# At what humidity does a residue-bearing etched trench fill with water?

**Question.** I have a long trench, 30 nm wide, etched into a low-k dielectric. The etch left a fluorocarbon layer that changed the contact angle of water on the walls, and a soluble residue that dissolves in any water that condenses. Above which relative humidity does the trench fill? I would like to see how the residue and the altered wetting enter the same formula, and where the factor 2 comes from.

---

**Answer.** The trench fills when the relative humidity $\varphi$ (as a fraction) exceeds

$$
\boxed{\;\varphi^*=a_f\,\exp\!\left(-\frac{2\gamma V_m\cos\theta}{wRT}\right)\;}
$$

Here $w$ is the width, $\theta<\pi/2$ the contact angle, $\gamma$ the surface tension of the residue solution, $V_m$ the molar volume of water and $a_f$ the water activity of the solution **when the trench is full**. The derivation writes down the free energy of a partly filled trench, finds the shape of the meniscus, and asks whether adding water lowers the free energy.

## Premises and conventions

1. The trench has parallel vertical side walls, a flat floor and sharp upper edges. Its length $L$ is so large that the end walls are left out. Its depth exceeds $w/2$.
2. Temperature $T$ and ambient pressure $P_0$ are fixed. The surroundings hold water vapour at a fixed partial pressure $p$, and the vapour is an ideal gas. Relative humidity is $\varphi=p/p_s$, where $p_s$ is the vapour pressure of flat, pure water at the same $T$ and $P_0$.
3. The liquid is incompressible, and water has the same constant partial molar volume $V_m$ in the solution as in pure water.
4. The residue is involatile, fixed in amount and fully dissolved over the range of filling considered. It has no excess at the interfaces, and $\gamma$ and $\theta$ are constant over that range.
5. Walls and floor are smooth and uniform. Gravity and forces between interfaces are left out.
6. The contact angle is defined by Young's relation, $\gamma\cos\theta=\gamma_{sv}-\gamma_{sl}$, where $\gamma_{sv}$ and $\gamma_{sl}$ are the energies per area of the solid against vapour and against liquid. The fluorocarbon layer acts through these two energies, and so through $\theta$.

"Filling is favoured" means this: once a liquid column spans the trench, its free energy falls as it grows, until its contact lines reach the upper edges. How the first spanning column forms is not treated here.

## Step 1: the free energy

Let the liquid contain $n$ moles of water and a fixed amount of residue. Water can be exchanged with the vapour, so the quantity that decreases in a spontaneous change at fixed $T$, $P_0$ and vapour chemical potential $\mu_v$ is

$$
\Phi = G(n)-\mu_v n+\gamma L\ell-\gamma\cos\theta\,L(2h+w)+\text{const}.
$$

- $G(n)$ is the Gibbs energy of the bulk solution at $P_0$. For an incompressible liquid the Helmholtz energy does not depend on pressure, so the bulk energy plus the work $P_0V$ against the surroundings equals $G$ at $P_0$, even if the pressure inside the liquid differs from $P_0$.
- $\ell$ is the length of the meniscus in cross-section, so $\gamma L\ell$ is the energy of the liquid–vapour interface.
- $h$ is the height of the contact lines on the two side walls. The wetted solid area is $L(2h+w)$, and by Young's relation each unit of it changes the energy by $\gamma_{sl}-\gamma_{sv}=-\gamma\cos\theta$.

## Step 2: the shape of the meniscus

Fix the amount of liquid, and hence its cross-sectional area $S$. Take the contact lines at equal heights. For given end points and given enclosed area, the shortest curve is a circular arc (the isoperimetric theorem), so the meniscus is an arc. Let it subtend the angle $2\beta$ at its centre, with $\beta>0$ when its middle sags below the contact lines.

The chord is $w$, so the radius is $r=w/(2\sin\beta)$. The arc length and the area of the segment between chord and arc are

$$
\ell=\frac{w\beta}{\sin\beta},\qquad
s=\frac{w^2}{4}\,\frac{\beta-\sin\beta\cos\beta}{\sin^2\beta}.
$$

The liquid area is $S=wh-s$, which gives $h=(S+s)/w$. At fixed $S$ the part of the surface energy that depends on $\beta$ is therefore, per unit length of trench,

$$
E(\beta)=\gamma\left(\ell-\frac{2\cos\theta}{w}\,s\right).
$$

Differentiation gives

$$
\frac{d\ell}{d\beta}=w\,\frac{\sin\beta-\beta\cos\beta}{\sin^2\beta},\qquad
\frac{ds}{d\beta}=\frac{w^2}{2}\,\frac{\sin\beta-\beta\cos\beta}{\sin^3\beta},
$$

and so

$$
\frac{dE}{d\beta}=\gamma w\,\frac{\sin\beta-\beta\cos\beta}{\sin^2\beta}\left(1-\frac{\cos\theta}{\sin\beta}\right).
$$

For $0<\beta<\pi/2$ the first factor is positive, because $\tan\beta>\beta$. The bracket is negative for $\sin\beta<\cos\theta$ and positive for $\sin\beta>\cos\theta$. For $-\pi/2<\beta<0$ the first factor is negative and the bracket positive, so $E$ falls there too as $\beta$ increases. At $\beta=0$ the limit of the derivative is $-\gamma w\cos\theta/3$, also negative. The minimum thus lies at

$$
\sin\beta=\cos\theta,\qquad \beta=\frac{\pi}{2}-\theta,\qquad r=\frac{w}{2\cos\theta}.
$$

For $\theta=0$ it lies at the end of the range, $\beta=\pi/2$.

The middle of this arc lies below the contact lines by $r(1-\cos\beta)=\tfrac{w}{2}\tan(\beta/2)\le w/2$. By the premise on the depth, the meniscus has therefore cleared the floor before the contact lines reach the upper edges.

## Step 3: add a little water

The equilibrium angle $\beta$ does not depend on $h$. As the column grows, the meniscus moves up without changing shape, so $\ell$ and $s$ stay constant. An addition $dn$ of water then raises the contact lines by $dh$, with

$$
V_m\,dn=Lw\,dh .
$$

The floor is already wet. The newly wetted area is $2L\,dh$, one strip on each side wall, and this is the origin of the factor 2. The surface energy changes by

$$
-2\gamma\cos\theta\,L\,dh=-\frac{2\gamma V_m\cos\theta}{w}\,dn .
$$

For the bulk terms, let $\mu_0$ be the chemical potential of pure liquid water at $T$ and $P_0$. Flat pure water is in equilibrium with vapour at $p_s$, so the ideal-gas law gives

$$
\mu_v=\mu_0+RT\ln\varphi .
$$

The definition of the water activity $a$ of the solution at $P_0$ gives

$$
\frac{\partial G}{\partial n}=\mu_0+RT\ln a .
$$

Collecting the terms,

$$
\frac{d\Phi}{dn}=RT\ln\frac{a}{\varphi}-\frac{2\gamma V_m\cos\theta}{w}.
$$

Growth lowers $\Phi$ when this derivative is negative, that is, when

$$
\varphi>a\,e^{-\kappa},\qquad \kappa=\frac{2\gamma V_m\cos\theta}{wRT}.
$$

**The same result from pressures.** By Laplace's law the pressure under the cylindrical meniscus is lower than $P_0$ by $\gamma/r=2\gamma\cos\theta/w$. A cylinder has one finite radius of curvature, so the drop is $\gamma/r$ and not $2\gamma/r$. Lowering the pressure of an incompressible liquid by this amount lowers the chemical potential of its water by $V_m\gamma/r$. Equality with the vapour requires

$$
RT\ln a-\frac{V_m\gamma}{r}=RT\ln\varphi ,
$$

which is the condition $d\Phi/dn=0$.

## Step 4: which activity belongs in the formula

The amount of residue is fixed, so the solution becomes more dilute as the trench fills. In a stable solution the chemical potential of water rises when water is added at fixed solute, so $a$ rises with $n$. Over the whole climb, $a$ is largest when the contact lines arrive at the upper edges. Call that value $a_f$.

- If $\varphi>a_f e^{-\kappa}$, then $\varphi>a\,e^{-\kappa}$ at every earlier stage as well. Every step of the climb lowers $\Phi$, and the column reaches the edges.
- If $\varphi<a_f e^{-\kappa}$, the last part of the climb raises $\Phi$. A full trench loses water, and its meniscus recedes.

This proves the boxed threshold $\varphi^*=a_fe^{-\kappa}$.

An ideal solution makes the point explicit. With $\nu$ moles of dissolved residue particles, $a=n/(n+\nu)$. Setting $d\Phi/dn=0$ gives a partly filled trench that holds

$$
n=\nu\,\frac{\varphi e^{\kappa}}{1-\varphi e^{\kappa}},\qquad \varphi e^\kappa<1 .
$$

This amount rises continuously with humidity. It reaches the full amount $n_f$ at $\varphi=\dfrac{n_f}{n_f+\nu}\,e^{-\kappa}$, which is again $a_fe^{-\kappa}$. Inserting the activity of a more concentrated solution from an earlier stage would give too low a threshold for complete filling.

## Step 5: the trench stays full above the threshold

At the sharp upper edges the contact lines are pinned. Further water reduces the sag of the arc, with $h$ fixed and $dS=-ds$. The derivatives of Step 2 give

$$
\gamma\,\frac{d\ell}{dS}=-\gamma\,\frac{d\ell/d\beta}{ds/d\beta}=-\frac{2\gamma\sin\beta}{w},
$$

so that equilibrium now requires

$$
\ln\frac{\varphi}{a}=-\frac{2\gamma V_m\sin\beta}{wRT}.
$$

At $\varphi=\varphi^*$ this is satisfied by $\sin\beta=\cos\theta$, so the pinned state joins the climbing one without a jump. Adding water raises $a$ and lowers $\beta$. Both changes increase $d\Phi/dn$, so the equilibrium is a minimum of $\Phi$. As the humidity rises, the meniscus flattens, and it is flat when $\varphi$ equals the activity of the solution.

## How residue and wetting combine

Taking the logarithm separates the two effects:

$$
\ln\varphi^*=\ln a_f-\frac{2\gamma V_m\cos\theta}{wRT}.
$$

Dissolved residue lowers the threshold through $a_f<1$, and capillarity lowers it through $\cos\theta>0$. If a fluorocarbon layer raises the contact angle from $\theta_1$ to $\theta_2$, with both below $\pi/2$ and all else equal, the threshold is multiplied by

$$
\frac{\varphi_2^*}{\varphi_1^*}=\exp\!\left[\frac{2\gamma V_m(\cos\theta_1-\cos\theta_2)}{wRT}\right]>1 .
$$

The altered wall therefore needs a higher humidity. As $\theta_2$ approaches $\pi/2$, the threshold approaches $a_f$. Poorer wetting within this range cannot bring it back to the humidity of saturation over pure water while residue remains dissolved.

## Numerical illustration: the 30 nm trench

Take $T=$ 298 K and a model solution with assumed surface tension 0.07 N/m, assumed molar volume of water 18 cm³/mol and assumed water activity $a_f=$ 0.8 at complete filling. Let the fluorocarbon-altered walls have an assumed contact angle of 70°.

| Quantity | Value |
|---|---|
| Meniscus radius $r=w/(2\cos\theta)$ | 43.9 nm |
| Pressure drop $\gamma/r$ | 1.60 MPa |
| Capillary exponent $\kappa$ | 0.0116 |
| Capillary factor $e^{-\kappa}$ | 0.9885 |
| Residue term $-\ln a_f$ | 0.223 |
| Threshold $\varphi^*$ | 79.1 % relative humidity |

With an assumed angle of 20° for unaltered walls and the same solution, the threshold would be 77.5 %. In this model the altered wetting raises the filling humidity by 1.6 percentage points. The residue term exceeds the capillary exponent for both angles, so the dissolved residue contributes more than capillarity to the lowering of $\ln\varphi^*$. The model trench with altered walls fills above 79.1 % relative humidity.

The threshold humidity $\varphi^*$ is plotted against the trench width for both contact angles, with residue at fixed $a_f=$ 0.8 and without residue ($a_f=1$), at $T=$ 298 K, $\gamma=$ 0.07 N/m and $V_m=$ 18 cm³/mol. Residue shifts the whole curve down by the factor $a_f$, whatever the width. The contact angle matters most in narrow trenches, and the curves for the two angles draw together as the trench widens.

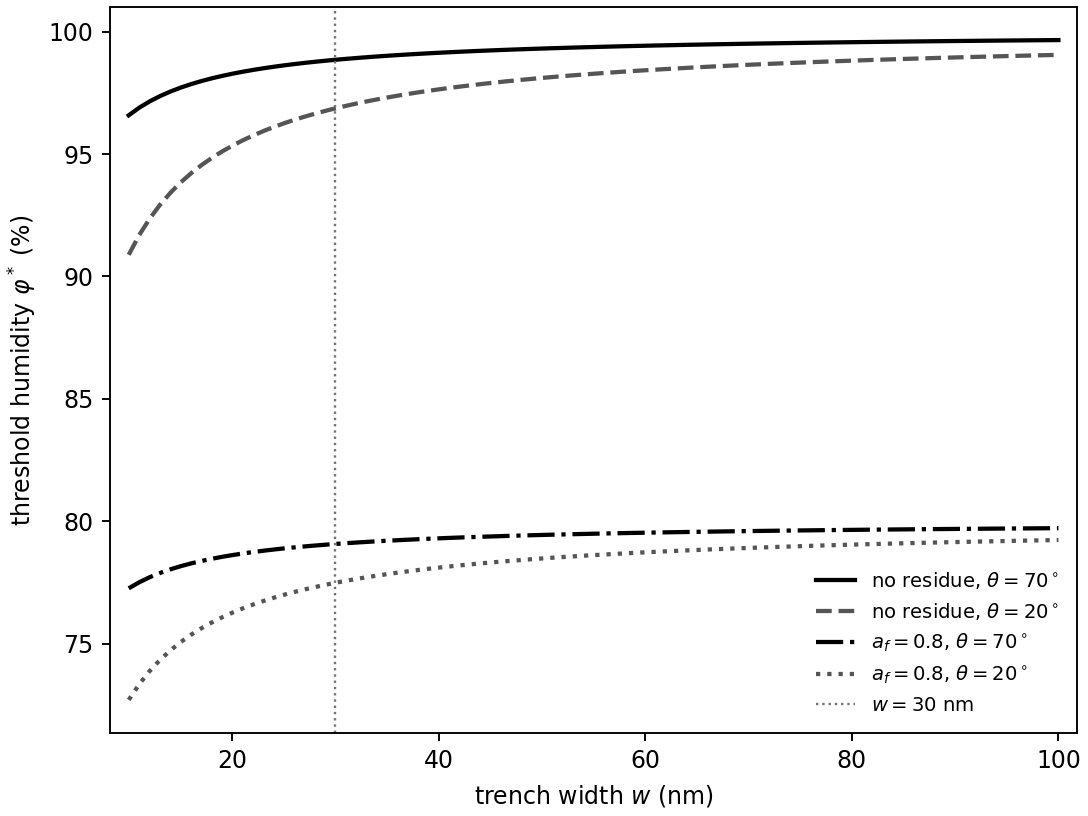

